# Diffusivity of a metal trace from its cooling: fitting with the explicit scheme

## Problem

A copper trace is modelled as a uniform line of length $L$ with insulated sides, no heat sources and a constant, unknown thermal diffusivity $a$. Both ends are held at the same fixed temperature. The excess $T(x,t)$ over that temperature obeys

$$T_t=aT_{xx},\qquad T(0,t)=T(L,t)=0,\qquad T(x,0)=A\sin\frac{\pi x}{L},$$

where subscripts $x$ and $t$ denote derivatives and the amplitude $A$ is also unknown.

The length is 12.00 mm with a standard error $\sigma_L$ of 0.01 mm. The midpoint excess $u_i$ is read at the times $i\,t_s$, with a sampling interval $t_s$ of 50 ms that is taken as error-free. Each reading has a relative standard error $s$ of 0.2 %, rounding included. All errors are independent and are propagated to first order. The data are made for this exercise, so the results describe the model and are not measured properties of copper.

| $i$ | 0 | 1 | 2 | 3 | 4 |
|---|---|---|---|---|---|
| $u_i$ (K) | 20.03 | 13.41 | 9.05 | 6.06 | 4.08 |

The explicit scheme on nodes $x_j=j\Delta x$ and times $n\Delta t$ is

$$T_j^{n+1}=T_j^n+\mathrm{Fo}\,\bigl(T_{j+1}^n-2T_j^n+T_{j-1}^n\bigr),\qquad \mathrm{Fo}=\frac{a\,\Delta t}{\Delta x^2}.$$

Take $\Delta x=L/N$ with $N$ even, so that the midpoint is a node, and $\Delta t=t_s/m$ with $m$ a whole number.

1. Infer $A$ and $a$ from the continuous model, with their standard errors.
2. Derive the truncation error of the scheme and find the Fourier number that makes it of fourth order.
3. Find the diffusivity $a_h$ obtained by fitting the scheme to the readings, and its bias relative to the result of part 1.
4. Choose $m$ from the data so that the bias is of fourth order. Compare with $m=N^2/8$ for $N=4$, 8 and 16.
5. Carry the data errors through to $a_h$ and compare them with the bias.

## Solution

### 1. Continuous model

The solution is $T=A\exp(-\pi^2at/L^2)\sin(\pi x/L)$. With $y_i=\ln(u_i/\mathrm K)$, the model is a straight line,

$$y_i=\ln(A/\mathrm K)-i\Lambda,\qquad \Lambda=\frac{\pi^2a\,t_s}{L^2}.$$

Each $y_i$ has the same standard error $s$, so the least-squares weights are equal. Since $\sum(i-2)=0$ and $\sum(i-2)^2=10$,

$$\Lambda=\frac{2(y_0-y_4)+(y_1-y_3)}{10},\qquad \ln(A/\mathrm K)=\bar y+2\Lambda,$$

where $\bar y$ is the mean of the $y_i$. The coefficients of the $y_i$ in $\Lambda$ sum to zero, so $\Lambda$ and $\bar y$ are uncorrelated. Adding variances gives

$$\sigma_\Lambda^2=\frac{s^2}{10},\qquad \left(\frac{\sigma_A}{A}\right)^2=\frac{s^2}{5}+\frac{4s^2}{10}=\frac{3s^2}{5}.$$

The data give $\Lambda$ = 0.3977 ± 0.0006 and $A$ = (20.01 ± 0.03) K. The sum of squared residuals divided by $s^2$ is 3.4, against an expected value of 3 for five readings and two parameters.

The diffusivity and its relative error follow from the definition of $\Lambda$:

$$a=\frac{\Lambda L^2}{\pi^2t_s},\qquad \left(\frac{\sigma_a}{a}\right)^2=\left(\frac{\sigma_\Lambda}{\Lambda}\right)^2+\left(\frac{2\sigma_L}{L}\right)^2.$$

The readings contribute 0.16 % and the length 0.17 %, which combine to 0.23 %. Hence

**$a$ = (116.04 ± 0.27) mm²/s.**

### 2. Truncation error

Let $T$ be a solution of the heat equation with bounded $x$-derivatives up to the eighth order. Define the truncation error as the residual it leaves in the scheme:

$$\tau=\frac{T(x,t+\Delta t)-T(x,t)}{\Delta t}-a\,\frac{T(x+\Delta x,t)-2T(x,t)+T(x-\Delta x,t)}{\Delta x^2}.$$

Taylor expansion, with $T_t-aT_{xx}=0$, gives

$$\tau=\frac{\Delta t}{2}T_{tt}+\frac{\Delta t^2}{6}T_{ttt}-\frac{a\Delta x^2}{12}\partial_x^4T-\frac{a\Delta x^4}{360}\partial_x^6T+O(\Delta t^3,\Delta x^6).$$

Because $a$ is constant and there is no source, $T_{tt}=a^2\partial_x^4T$ and $T_{ttt}=a^3\partial_x^6T$. Substituting $\Delta t=\mathrm{Fo}\,\Delta x^2/a$ yields, at fixed Fo,

$$\tau=\frac{a\Delta x^2}{2}\left(\mathrm{Fo}-\frac16\right)\partial_x^4T+a\Delta x^4\left(\frac{\mathrm{Fo}^2}{6}-\frac1{360}\right)\partial_x^6T+O(\Delta x^6).$$

At $\mathrm{Fo}=1/6$ the leading time and space errors cancel, leaving

$$\boxed{\tau=\frac{a\Delta x^4}{540}\,\partial_x^6T+O(\Delta x^6).}$$

For $\mathrm{Fo}\le1/2$ the update weights $\mathrm{Fo}$, $1-2\,\mathrm{Fo}$, $\mathrm{Fo}$ are non-negative and sum to one. The largest nodal error therefore grows by at most $\Delta t\max|\tau|$ per step. With initial and boundary values copied from $T$, it is at most $t\max|\tau|$ at time $t$. Refining the grid at $\mathrm{Fo}=1/6$ thus gives an error $O(\Delta x^4)$, in place of $O(\Delta x^2)$ at other fixed Fourier numbers in this range.

### 3. Fitting the scheme

Put $\theta=\pi/N$, so that the initial nodal values are $A\sin j\theta$. Their second difference is $-4\sin^2(\theta/2)$ times the values themselves. A run with trial diffusivity $a_h$ therefore multiplies the profile in each step by

$$G=1-4\,\frac{a_h\Delta t}{\Delta x^2}\sin^2\frac\theta2 .$$

The computed midpoint readings are $AG^{mi}$. For $G>0$ their logarithms are again linear in $i$, so least squares returns the same $A$ and requires $G^m=e^{-\Lambda}$. Solving for the diffusivity,

$$a_h=\frac{mL^2}{N^2t_s}\,\frac{1-e^{-\Lambda/m}}{4\sin^2(\theta/2)}.$$

From here on, Fo is formed with the $a$ of part 1, so that $\Lambda/m=\mathrm{Fo}\,\theta^2$. The relative bias is

$$b=\frac{a_h}{a}-1=\frac{1-e^{-\mathrm{Fo}\,\theta^2}}{4\,\mathrm{Fo}\sin^2(\theta/2)}-1 .$$

The fraction is the product of the two series

$$\frac{1-e^{-\mathrm{Fo}\,\theta^2}}{\mathrm{Fo}\,\theta^2}=1-\frac{\mathrm{Fo}\,\theta^2}{2}+\frac{\mathrm{Fo}^2\theta^4}{6}-\dots,\qquad \frac{\theta^2}{4\sin^2(\theta/2)}=1+\frac{\theta^2}{12}+\frac{\theta^4}{240}+\dots$$

Multiplying them gives

$$b=-\frac{\theta^2}{2}\left(\mathrm{Fo}-\frac16\right)+\theta^4\left(\frac{\mathrm{Fo}^2}{6}-\frac{\mathrm{Fo}}{24}+\frac1{240}\right)+O(\theta^6).$$

On a sufficiently fine grid the fit underestimates $a$ for $\mathrm{Fo}>1/6$ and overestimates it for $\mathrm{Fo}<1/6$. At $\mathrm{Fo}=1/6$ the bias is $\theta^4/540+O(\theta^6)$.

### 4. Choice of the time step

The condition $\mathrm{Fo}=1/6$ corresponds to $m^*=6\Lambda/\theta^2$ steps per interval, a number fixed by the readings and the grid. Take for $m$ the whole number nearest to $m^*$, with $m^*>1/2$. Then $\mathrm{Fo}=m^*/(6m)$ and $|\mathrm{Fo}-1/6|\le1/(12m)$. Since $m\ge m^*-1/2$, the first term of the bias obeys

$$\frac{\theta^2}{2}\left|\mathrm{Fo}-\frac16\right|\le\frac{\theta^2}{24m}\le\frac{\theta^4}{144\Lambda-12\theta^2}.$$

Rounding $m$ thus preserves the fourth order, although the sign and size of the bias depend on the rounding. The closed formulas of part 3 give:

| Rule | $N$ | $m$ | Fo | $a_h$ (mm²/s) | $b$ (%) |
|---|---|---|---|---|---|
| $m=N^2/8$ | 4 | 2 | 0.3223 | 110.81 | −4.50 |
| $m=N^2/8$ | 8 | 8 | 0.3223 | 114.67 | −1.18 |
| $m=N^2/8$ | 16 | 32 | 0.3223 | 115.69 | −0.299 |
| nearest to $m^*$ | 4 | 4 | 0.1612 | 116.31 | 0.238 |
| nearest to $m^*$ | 8 | 15 | 0.1719 | 116.00 | −0.0358 |
| nearest to $m^*$ | 16 | 62 | 0.1664 | 116.04 | 8.6 × 10⁻⁴ |

Each fitted run has a Fourier number $\mathrm{Fo}\,(1+b)$ below $1/2$ and is stable.

Under the first rule, going from $N=8$ to $N=16$ divides the bias by 3.95, close to the factor $2^2$ of second order. The bias formula evaluated at $\mathrm{Fo}=1/6$, without rounding of $m$, gives 4.41 × 10⁻⁵ and 2.75 × 10⁻⁶ on these two grids. Their ratio is 16.01, close to the factor $2^4$ of fourth order.

### 5. Data errors and bias

The angle $\theta$ does not depend on $L$, so $a_h\propto L^2\,(1-e^{-\Lambda/m})$. Logarithmic differentiation gives

$$\left(\frac{\sigma_{a_h}}{a_h}\right)^2=\left(S\,\frac{\sigma_\Lambda}{\Lambda}\right)^2+\left(\frac{2\sigma_L}{L}\right)^2,\qquad S=\frac{z}{e^z-1},\quad z=\frac{\Lambda}{m}.$$

Under either rule of part 4, $m$ grows with $N$ and Fo stays bounded, so the series of part 3 gives $b\to0$ as $N\to\infty$. As $m$ grows, $S$ tends to 1, so the relative standard error tends to the 0.23 % of part 1.

With $m=N^2/8$, the magnitude of the bias exceeds this error on all three grids. That includes $N=16$, which takes $(N-1)m$ = 480 node updates per sampling interval. With $m$ nearest to $m^*$, the bias is about equal to the data error at $N=4$. At $N=8$ it is less than a fifth of that error, for 105 updates per interval. This run has $S$ = 0.987 and yields

**$a_h$ = (116.00 ± 0.27) mm²/s,**

which lies 0.042 mm²/s below the value from the continuous model.

The bias falls as $N^{-2}$ under the rule $m=N^2/8$ (Fo = 0.3223), but as $N^{-4}$ at $\mathrm{Fo}=1/6$, where it is already below the data error of 0.23 % at $N=4$. The curves show $|b|$ from the closed formula of part 3, with $N$ treated as continuous. The points are the three runs with $m$ nearest to $m^*$: rounding lifts them above the curve for $\mathrm{Fo}=1/6$, yet they stay far below that of the first rule.

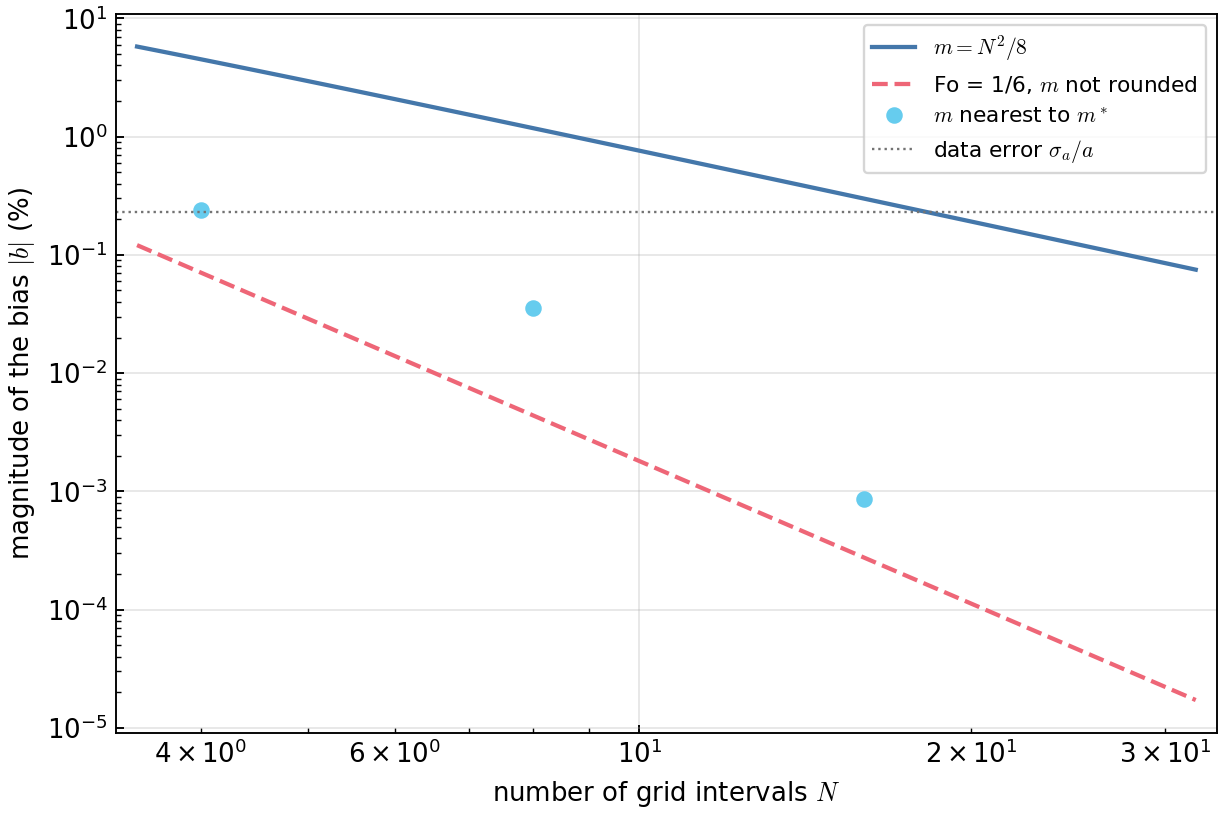

